# How a partly filled surface-channel CCD well answers to a changed condition

**Question.** A surface-channel CCD gate on p-type silicon has a stack of 60 nm oxide and 60 nm silicon nitride. Its well holds a known electron charge. How does the surface potential move when I

- A. add electrons,
- B. raise the gate voltage,
- C. make the substrate doping four times as high,
- D. double the nitride thickness,
- E. exchange the order of the two insulating layers?

I make one change at a time from the same starting state, predict sign and size by hand, and then calculate.

## Premises and starting state

I measure the surface potential $\psi_s$ from the neutral substrate, positive for downward band bending. $Q_n=qn>0$ is the magnitude of the stored electron charge per area, and $q>0$ is the elementary charge. The overdrive is $U=V_G-V_{FB}$, with $V_{FB}$ the flat-band voltage. In C, D and E I hold $U$ fixed, so any shift of $V_{FB}$ is taken up by $V_G$.

The model is one-dimensional. The acceptor density $N_A$ is uniform, the silicon is free of holes down to a sharp depth $W$, and the electrons form a sheet at the silicon surface. The insulators carry no charge. The well is in deep depletion: $Q_n$ is what I put in, and thermal generation during the hold is left out.

The inputs are:

- oxide and nitride relative permittivities, both assumed: 3.9 and 7.5;
- acceptor density, assumed: 10¹⁵ cm$^{-3}$;
- overdrive: 10 V;
- stored electrons: 5 × 10¹¹ cm$^{-2}$;
- static dielectric constant of silicon at 300 K: 11.7 (compiled value, Ioffe Institute).

The voltages below are therefore those of this model stack.

## The result I need

The two insulating layers are in series, so their capacitance per area obeys

$$\frac1C=\frac{t_{ox}}{\varepsilon_0\kappa_{ox}}+\frac{t_n}{\varepsilon_0\kappa_n}.$$

The field in the depleted silicon falls linearly to zero at depth $W$. Integrating it gives $\psi_s=qN_AW^2/(2\varepsilon_s)$, so the depletion charge has the magnitude

$$Q_d=qN_AW=\sqrt{2q\varepsilon_sN_A\psi_s}.$$

By Gauss's law the insulator drop is $(Q_n+Q_d)/C$. With $V_0=q\varepsilon_sN_A/C^2$ the voltage balance reads

$$U=\psi_s+\frac{Q_n}{C}+\sqrt{2V_0\psi_s}.$$

I set $V=U-Q_n/C$ and require $V>0$. The balance is then a quadratic in $\sqrt{\psi_s}$:

$$\left(\sqrt{\psi_s}\right)^2+\sqrt{2V_0}\,\sqrt{\psi_s}-V=0.$$

Its positive root is $\sqrt{\psi_s}=\sqrt{V+V_0/2}-\sqrt{V_0/2}$, and squaring gives

$$\boxed{\psi_s=V+V_0-\sqrt{V_0^2+2VV_0}}$$

For the starting state I get:

| Quantity | Value |
|---|---|
| $C$ | 3.79 × 10⁻⁴ F/m$^2$ |
| $V_0$ | 0.116 V |
| $V$ | 7.88 V |
| $\psi_s$ | 6.644 V |
| insulator drop $U-\psi_s$ | 3.356 V |
| depletion depth $W$ | 2930 nm |

## A hand rule for all the changes

I want a prediction before I use the boxed formula again. Let $\psi_0$ be the old surface potential and $\psi_1$ the new one. I write the right-hand side of the balance, with the *new* parameters, as

$$F(y)=y+\frac{Q_n}{C}+\sqrt{2V_0y}.$$

The new state satisfies $F(\psi_1)=U$, with the new $U$. If I leave the surface potential at its old value, the balance misses by

$$B=F(\psi_0)-U.$$

This $B$ has a direct meaning: it is the extra gate voltage that would keep $\psi_s$ where it was.

Without that extra voltage the surface potential has to move. The slope of $F$ at $\psi_0$ is

$$s=1+\sqrt{\frac{V_0}{2\psi_0}}=1+\frac{C_d}{C},\qquad C_d=\frac{\varepsilon_s}{W},$$

where $W$ belongs to $\psi_0$ and the new doping. The slope exceeds 1 everywhere, so $\psi_s$ moves against the sign of $B$ and by less than $|B|$. The second derivative of $F$ is negative, so its curve lies below its tangent at $\psi_0$. For $B\neq0$ this gives

$$\psi_1-\psi_0>-\frac{B}{s}.$$

My estimate is $-B/s$. A true fall is smaller than the estimated fall, and a true rise is larger than the estimated rise.

## Change A: more electrons

**Reasoning.** I add 2 × 10¹¹ electrons per cm$^2$ at fixed $U$. Their charge ends field lines from the gate, so the insulator drop grows and less voltage remains for the silicon. The surface potential must fall. At the old $\psi_s$ the miss is

$$B=\frac{q\,\Delta n}{C},$$

which is 0.8463 V. The depletion layer gives back part of this, because it shrinks as $\psi_s$ falls. With $V_0$ unchanged, $s$ is 1.093, and I expect a change of −0.7740 V.

**Calculation.** The boxed formula with the larger $Q_n$ gives a new surface potential of 5.872 V, a change of −0.7720 V. The fall is smaller than the estimate, as the tangent argument requires.

## Change B: a higher gate voltage

**Reasoning.** I raise $V_G$ by 1 V and keep the electrons in the well. Now $B=-\Delta V_G$, so $\psi_s$ rises. It can't take up the whole step: a deeper depletion layer has more charge, and that charge needs a larger insulator drop. The estimate is $\Delta V_G/s$, or 0.9146 V, and the true rise lies between this and the full step.

**Calculation.** The formula gives a rise of 0.9172 V.

I can also predict how an empty well compares. The differential gain is

$$\frac{\partial\psi_s}{\partial V_G}=\frac{1}{1+\sqrt{V_0/(2\psi_s)}},$$

which grows with $\psi_s$. The empty well has the higher $\psi_s$, so it should follow the gate more closely. For the same gate step its rise is 0.9259 V, which is indeed larger.

## Change C: four times the doping

**Reasoning.** $V_0$ is proportional to $N_A$, while $V$ doesn't contain it at fixed $U$. At the old $\psi_s$ the depletion charge would double, since it goes as $\sqrt{N_A}$. The miss is therefore equal to the original depletion part of the insulator drop:

$$B=2\sqrt{2V_0\psi_0}-\sqrt{2V_0\psi_0}=\sqrt{2V_0\psi_0}.$$

That is 1.240 V. The surface potential falls, but by less than this. With the new $V_0$ the slope is 1.187, and the estimate is −1.045 V.

**Calculation.** The new surface potential is 5.606 V, a change of −1.038 V.

## Change D: twice the nitride

**Reasoning.** A thicker nitride lowers $C$. This acts twice in the boxed formula: $Q_n/C$ grows, which lowers $V$, and $V_0$ grows as $1/C^2$. Both lower $\psi_s$. To get the size, I keep the old charges in place. Their total is $Q_n+Q_d=C(U-\psi_0)$, so with the new capacitance $C_1$

$$B=(U-\psi_0)\left(\frac{C}{C_1}-1\right).$$

This is the drop that the original nitride already carried, because the added layer is a copy of it under the same displacement field. It amounts to 1.148 V. With $s$ equal to 1.125 in the new stack, I expect −1.020 V.

**Calculation.** The new surface potential is 5.628 V, a change of −1.016 V.

## Change E: nitride next to the silicon

**Reasoning.** With no charge in the insulators, the displacement field is the same in both layers. The total drop is a sum of two terms, and exchanging the layers exchanges the terms. So $C$ stays the same, $B=0$, and $\psi_s$ doesn't move at fixed $U$.

**Calculation.** Every input of the boxed formula is unchanged, so the change is zero.

## The predictions side by side

| Change | $B$ (V) | Estimate $-B/s$ (V) | Calculated $\Delta\psi_s$ (V) |
|---|---|---|---|
| A. more electrons | 0.8463 | −0.7740 | −0.7720 |
| B. higher gate voltage | −1.000 | 0.9146 | 0.9172 |
| C. fourfold doping | 1.240 | −1.045 | −1.038 |
| D. doubled nitride | 1.148 | −1.020 | −1.016 |
| E. layers exchanged | 0 | 0 | 0 |

The column $B$ also tells me how to undo a change. After C, for example, I raise the gate by 1.240 V, and the boxed formula returns the original surface potential. After D the required step is 1.148 V.

## A second response: the swing caused by the charge

Changes C and D both lower $\psi_s$. Do they also act alike on the signal, by which I mean the difference between the empty and the partly filled well? I differentiate the balance with respect to the stored charge $Q$ at fixed $U$:

$$\frac{d\psi_s}{dQ}=-\frac{1}{C+C_d},\qquad S=\psi_s(0)-\psi_s(Q_n)=\int_0^{Q_n}\frac{dQ}{C+C_d(Q)}.$$

**Reasoning for C.** Here $C_d=\sqrt{q\varepsilon_sN_A/(2\psi_s)}$. The doping rises and $\psi_s$ falls at every filling, so $C_d$ is larger throughout. $C$ is unchanged. The swing must shrink.

**Reasoning for D.** Now $C$ falls while $C_d$ rises, because $\psi_s$ is lower. The two compete, so I compare extremes. $C_d$ grows during filling. The largest $C+C_d$ in the new stack is thus at the final charge, 3.21 × 10⁻⁴ F/m$^2$. The smallest in the old stack is at zero charge, 4.10 × 10⁻⁴ F/m$^2$. The new maximum is below the old minimum, so the swing must grow.

**Calculation.** The boxed formula, used for the empty and the partly filled well, gives:

| Stack and substrate | Swing $S$ (V) |
|---|---|
| starting state | 1.946 |
| fourfold doping | 1.779 |
| doubled nitride | 2.527 |

So the two changes shift the surface potential in the same direction and the charge swing in opposite directions. Heavier doping diverts more of the response into the depletion layer. Thicker nitride weakens the coupling to the gate, and the same electrons then move the surface potential further.

The comparison of the swings for C and D is drawn here as $\psi_s$ against the stored electron density $n$, with the overdrive held at 10 V and all other parameters as in the starting state. The total fall of each curve, from the empty well at the left edge to 5 × 10¹¹ cm$^{-2}$ at the right edge, is its swing $S$. Both changed curves lie below that of the starting state, but the one for fourfold doping falls less than it and the one for doubled nitride falls more.

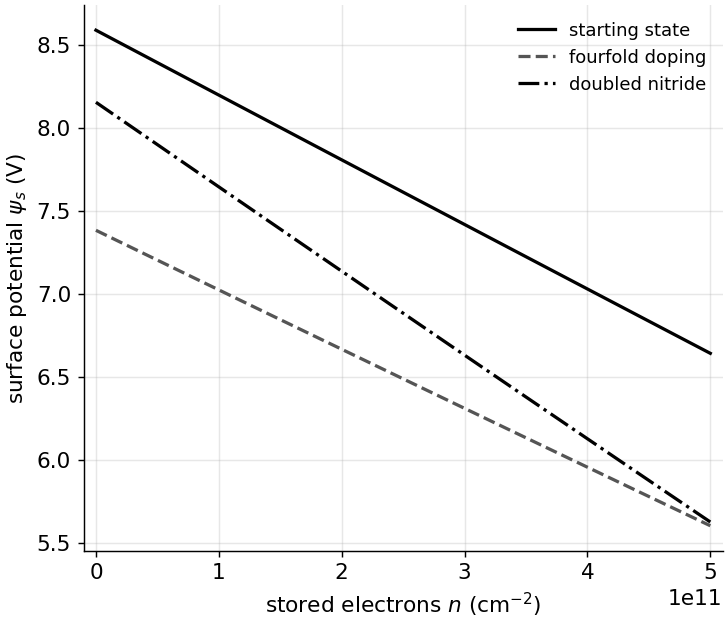

